# How random is the pump? One assumption behind the laser's diffusion coefficients

**Student:** I object to one term in the laser's noise strengths. The carrier noise contains the full pump rate, as if electrons fell into the active layer independently. My laser is fed through a resistor. Why should its electrons arrive at random?

**Lecturer:** The independence is a premise, so let us find the line where it enters. Let $N$ be the number of electron-hole pairs in the active layer and $P$ the photon number in the one lasing mode. The Langevin forces satisfy

$$\langle F_i(t)F_j(t')\rangle = 2D_{ij}\,\delta(t-t').$$

The force integrated over a short time $\delta t$ then has covariance $2D_{ij}\,\delta t$. Five kinds of jump change the two numbers:

| Process | Rate | Change of $(N,P)$ |
|---|---|---|
| pump | $\Lambda$ | $(+1,\,0)$ |
| non-lasing recombination | $R_{nl}$ | $(-1,\,0)$ |
| emission into the mode | $R_{sp}(P+1)$ | $(-1,\,+1)$ |
| absorption from the mode | $(R_{sp}-G)P$ | $(+1,\,-1)$ |
| photon loss | $P/\tau_p$ | $(0,\,-1)$ |

Here $R_{sp}$ is the spontaneous rate into the mode, $G$ is the net stimulated rate per photon, and $n_{sp}=R_{sp}/G$. Photon loss includes the output and creates no pairs.

**Student:** And the noise rule?

**Lecturer:** Suppose that jumps of one kind occur independently at rate $r$. Their number in $\delta t$ is Poisson distributed, with variance equal to its mean $r\,\delta t$. If different kinds are also independent of each other, the covariances add:

$$2D_{ij}=\sum_k r_k\,a_{k,i}\,a_{k,j},$$

where $a_k$ is the change in the table. The rates take their steady-state values. Their response to departures of $N$ and $P$ from steady state belongs to the drift terms.

**Student:** So my objection is aimed at the words "variance equal to its mean", applied to the first row.

**Lecturer:** Yes. First we need the result with that premise in place. Steady photon number requires

$$R_{sp}(P+1)-(R_{sp}-G)P=\frac{P}{\tau_p}.$$

The absorption rate is therefore $R_{sp}(P+1)-P/\tau_p$. Summing the rows gives

$$2D_{PP}=2R_{sp}(P+1),$$

$$2D_{NP}=-\left[2R_{sp}(P+1)-\frac{P}{\tau_p}\right],$$

$$2D_{NN}=\Lambda+R_{nl}+2R_{sp}(P+1)-\frac{P}{\tau_p}.$$

The same steady state, with $G=R_{sp}/n_{sp}$, gives

$$R_{sp}=\frac{n_{sp}}{\tau_p}\,\frac{P}{P+n_{sp}},$$

which becomes $n_{sp}/\tau_p$ for $P\gg n_{sp}$.

**Student:** The pump stands in $2D_{NN}$ and nowhere else.

**Lecturer:** Its jump is $(+1,0)$, so its products with a photon change vanish. Steady carrier number also requires $\Lambda=R_{nl}+P/\tau_p$. Insert that, and the carrier noise takes a shorter form:

$$2D_{NN}=2R_{nl}+2R_{sp}(P+1).$$

## Dropping the premise

**Student:** Now let the electrons arrive in a more orderly way.

**Lecturer:** Let $n$ be the number of pump events in a window of length $t$, with $N$ held at its steady value. Define the pump's Fano factor as

$$\mathcal F_p=\frac{\mathrm{Var}(n)}{\langle n\rangle}.$$

Suppose this ratio is the same for every window length that the rate equations resolve. The pump then adds variance $\mathcal F_p\Lambda t$, where it previously added $\Lambda t$. If the other four processes keep their Poisson statistics,

$$2D_{NN}=\mathcal F_p\Lambda+R_{nl}+2R_{sp}(P+1)-\frac{P}{\tau_p}.$$

The correction is $-(1-\mathcal F_p)\Lambda$.

**Student:** You have replaced one unknown by another. What is $\mathcal F_p$ for my resistor?

**Lecturer:** Take a noiseless voltage source $V$ in series with a resistance $R_s$ at temperature $T$. Assume that the junction voltage $v_j$ is a function of $N$, and that the circuit has no capacitance or inductance beyond the storage of pairs described by $v_j(N)$. The current is

$$I(t)=\frac{V-v_j(N)}{R_s}+\frac{v_n(t)}{R_s}.$$

The first term depends on $N$, so its fluctuations are drift. The second is the random force. Nyquist's theorem in its classical form gives $v_n$ the two-sided spectral density $2k_BTR_s$. The current noise then has density $2k_BT/R_s$, where independent electrons would give $qI$. Their ratio is the Fano factor of the supplied current:

$$\mathcal F_I=\frac{2k_BT}{qIR_s}.$$

**Student:** Then a large resistor makes the pump silent.

**Lecturer:** It silences the current. Suppose that each supplied electron reaches the active layer with probability $\eta$, independently of the others. If $m$ electrons are supplied, the number that arrive is binomial, with mean $\eta m$ and variance $\eta(1-\eta)m$. Averaging over $m$ gives

$$\mathrm{Var}(n)=\eta^2\,\mathrm{Var}(m)+\eta(1-\eta)\langle m\rangle.$$

Divide by $\langle n\rangle=\eta\langle m\rangle$:

$$\mathcal F_p=1-\eta\,(1-\mathcal F_I).$$

Random loss on the way in restores part of the randomness. Even at $\mathcal F_I=0$ a pump noise $(1-\eta)\Lambda$ remains. The correction in terms of circuit quantities is

$$\boxed{\Delta(2D_{NN})=-\eta\left(1-\frac{2k_BT}{qIR_s}\right)\Lambda}$$

**Student:** That looks suspicious. If I make $R_s$ small at fixed current, the bracket turns negative and the noise grows without limit. A short piece of wire would wreck the laser.

**Lecturer:** The force grows, but so does the damping that you have left out. Isolate the supply: switch off the other four processes and set $\eta=1$. With $v_j'=dv_j/dN>0$, a departure $\delta N$ decays at the rate

$$\gamma=\frac{v_j'}{qR_s},$$

because a higher junction voltage reduces the current. The force strength is $2D=\mathcal F_I I/q=2k_BT/(q^2R_s)$. A kick received a time $s$ ago has shrunk by $e^{-\gamma s}$, so the stationary variance is

$$\langle\delta N^2\rangle=\int_0^\infty 2D\,e^{-2\gamma s}\,ds=\frac{D}{\gamma}=\frac{k_BT}{q\,v_j'}.$$

The resistance has cancelled. A diffusion coefficient measures the force, and the variance of $N$ needs the damping as well.

**Student:** Could a quiet pump make the set of coefficients inconsistent? I am lowering $2D_{NN}$ and leaving the cross term alone.

**Lecturer:** Write the matrix as a sum over processes. Each contributes a nonnegative weight times the product of its jump vector with itself. The pump's weight is now $\mathcal F_p\Lambda$, and $\mathcal F_p=1-\eta+\eta\mathcal F_I$ is nonnegative. Every combination of the two forces therefore keeps a nonnegative variance.

## Numbers for a 5 mW laser

**Student:** Then tell me whether any of this matters for an InGaAsP/InP DFB laser at 1550 nm, with 5 mW of output and $n_{sp}=$ 1.6.

**Lecturer:** Those are the conditions. The remaining parameters are assumed, and they define a model laser:

- a photon lifetime $\tau_p$ of 2 ps;
- a fraction 0.4 of the lost photons appearing in the stated output;
- non-lasing recombination equivalent to a current of 8 mA;
- an injection probability $\eta$ of 0.8;
- a series resistance $R_s$ of 50 Ω at a temperature of 300 K.

Start with the photons. The output power divided by the photon energy and by the output fraction gives $P/\tau_p=$ 9.75 × 10¹⁶ s⁻¹. Multiplication by the lifetime gives $P=$ 1.95 × 10⁵.

**Student:** So is $R_{sp}=n_{sp}/\tau_p$ good enough here?

**Lecturer:** The formula we derived lowers it by the fraction $n_{sp}/(P+n_{sp})$, which is 8.20 × 10⁻⁶. I keep the full formula in the numbers anyway.

Now the carriers. Non-lasing recombination runs at $R_{nl}=$ 4.99 × 10¹⁶ s⁻¹, so the steady state needs $\Lambda=$ 1.47 × 10¹⁷ s⁻¹. With the assumed injection probability, the supply must deliver $I=q\Lambda/\eta=$ 29.5 mA.

**Student:** And how quiet is that current?

**Lecturer:** The voltage across the resistor is 1.48 V, to be compared with $2k_BT/q=$ 51.7 mV. Their ratio gives $\mathcal F_I=$ 0.0350. After the random loss on the way in, $\mathcal F_p=$ 0.228.

In a window of 1 ns, with $N$ held steady, the mean number of pump events is 1.47 × 10⁸. Poisson arrivals would have a standard deviation of 1.21 × 10⁴, and the resistor-fed arrivals have 5800.

The coefficients follow:

| Coefficient | Poisson pump | Resistor-fed pump |
|---|---|---|
| $2D_{NN}$ (s⁻¹) | 4.12 × 10¹⁷ | 2.98 × 10¹⁷ |
| $2D_{NP}$ (s⁻¹) | −2.15 × 10¹⁷ | −2.15 × 10¹⁷ |
| $2D_{PP}$ (s⁻¹) | 3.12 × 10¹⁷ | 3.12 × 10¹⁷ |

The correction to $2D_{NN}$ is $-$1.14 × 10¹⁷ s⁻¹, a reduction of 27.6 percent.

**Student:** More than a quarter, then. But the pump noise itself fell by much more than that. Where did the benefit go?

**Lecturer:** Emission into the mode and absorption from it still shake the carrier number. For $P\gg n_{sp}$ the relative reduction is

$$\frac{|\Delta(2D_{NN})|}{2D_{NN}}=(1-\mathcal F_p)\,\frac{R_{nl}+P/\tau_p}{2\,(R_{nl}+n_{sp}P/\tau_p)},$$

with the Poisson-pump value in the denominator on the left. A larger $n_{sp}$ adds emission and absorption events without changing the net stimulated rate, so the pump's share falls.

**Student:** I could turn up the current. That lowers $\mathcal F_I$.

**Lecturer:** It also raises $P/\tau_p$, and with it the emission and absorption noise. Keep $R_{nl}$, $n_{sp}$, $\eta$, $R_s$ and $T$ fixed and let the current grow without limit. Then $\mathcal F_I$ tends to zero and the relative reduction tends to $\eta/(2n_{sp})$, which is 25.0 percent. That limit lies below the present value.

## Where the emission noise cancels

**Student:** Is there a quantity for which the pump matters more?

**Lecturer:** Take the total number of excitations, $N+P$. Emission into the mode lowers $N$ by one and raises $P$ by one, and absorption does the reverse. Neither changes the sum. The force on the sum has the strength

$$2D_{NN}+2D_{PP}+2(2D_{NP})=\mathcal F_p\Lambda+R_{nl}+\frac{P}{\tau_p}.$$

The last two terms add up to $\Lambda$ in the steady state, so

$$2D_{N+P}=(1+\mathcal F_p)\Lambda.$$

For a Poisson pump this is $2\Lambda$. Half of it comes from the pump, whatever $n_{sp}$ is. The relative correction is $-(1-\mathcal F_p)/2$, a reduction of 38.6 percent in our model laser.

**Student:** So the same change of supply looks larger or smaller according to which force I examine.

**Lecturer:** The absolute reduction is the same in both, $(1-\mathcal F_p)\Lambda$. The background differs. In $N$ alone you also see the traffic between carriers and photons, and in $N+P$ that traffic has cancelled.

## The phase

**Student:** Then the phase diffusion coefficient should shrink too, since a quieter supply means a quieter laser.

**Lecturer:** Follow the event that produces it. For $P\gg1$, represent the field by a phasor of length $\sqrt P$. A spontaneous emission adds a phasor of unit length at a random angle $\theta$ to the field. The phase changes by $\sin\theta/\sqrt P$ to first order, with mean square

$$\frac{1}{2\pi}\int_0^{2\pi}\frac{\sin^2\theta}{P}\,d\theta=\frac{1}{2P}.$$

These events occur at the rate $R_{sp}$, so

$$2D_{\phi\phi}=\frac{R_{sp}}{2P}.$$

The value here is 2.05 × 10⁶ rad² s⁻¹. No pump event appears in the argument, so at fixed $R_{sp}$ and $P$ the pump's Fano factor leaves this coefficient unchanged.

**Student:** But carrier fluctuations can shift the refractive index, and that would move the phase.

**Lecturer:** In the rate equations such a shift is a drift term in the phase, proportional to $\delta N$. The pump noise can reach the phase along that path, through $F_N$. The coefficient $2D_{\phi\phi}$ describes the direct random force, so adding the index shift to it would count the same disturbance twice.

**Student:** Let me try to undo your correction. I lower the resistance at the same current, readjusting the voltage source, until the Poisson formula is right again.

**Lecturer:** You need $\mathcal F_I=1$, hence $R_s=2k_BT/(qI)$. For the model laser that is 1.75 Ω. At this resistance $\mathcal F_p=1$ for every $\eta$, and the old $2D_{NN}$ returns. Below it the correction is positive.

The curve for the resistor-fed pump falls steeply at small $R_s$, crosses the constant Poisson value where $\mathcal F_I=1$, and then levels off. Plotted is $2D_{NN}$ of the model laser against the series resistance, with the current held at 29.5 mA, $\eta$ at 0.8 and the temperature at 300 K. The level part remains well above zero, because a larger resistor removes neither the random loss on the way in nor the noise of the other processes.

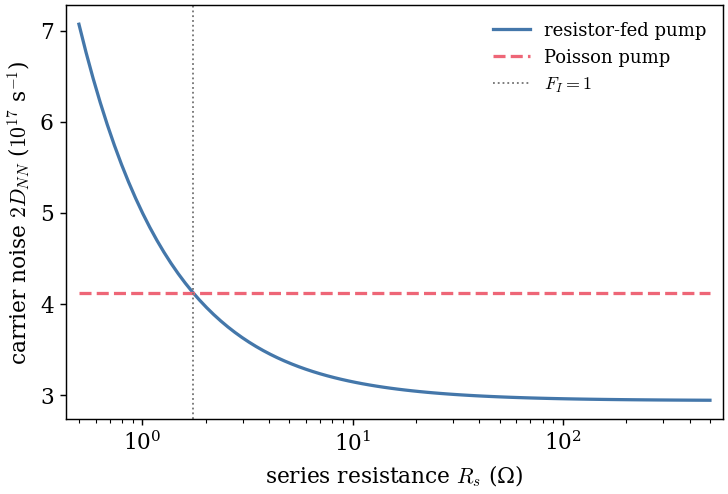

**Student:** So the full pump rate in the carrier noise was a statement about the supply.

**Lecturer:** About the supply and the path into the active layer. The sum over jumps needs the variance of each event count. For the pump that variance is $\mathcal F_p\Lambda t$, and the familiar coefficient is the case $\mathcal F_p=1$.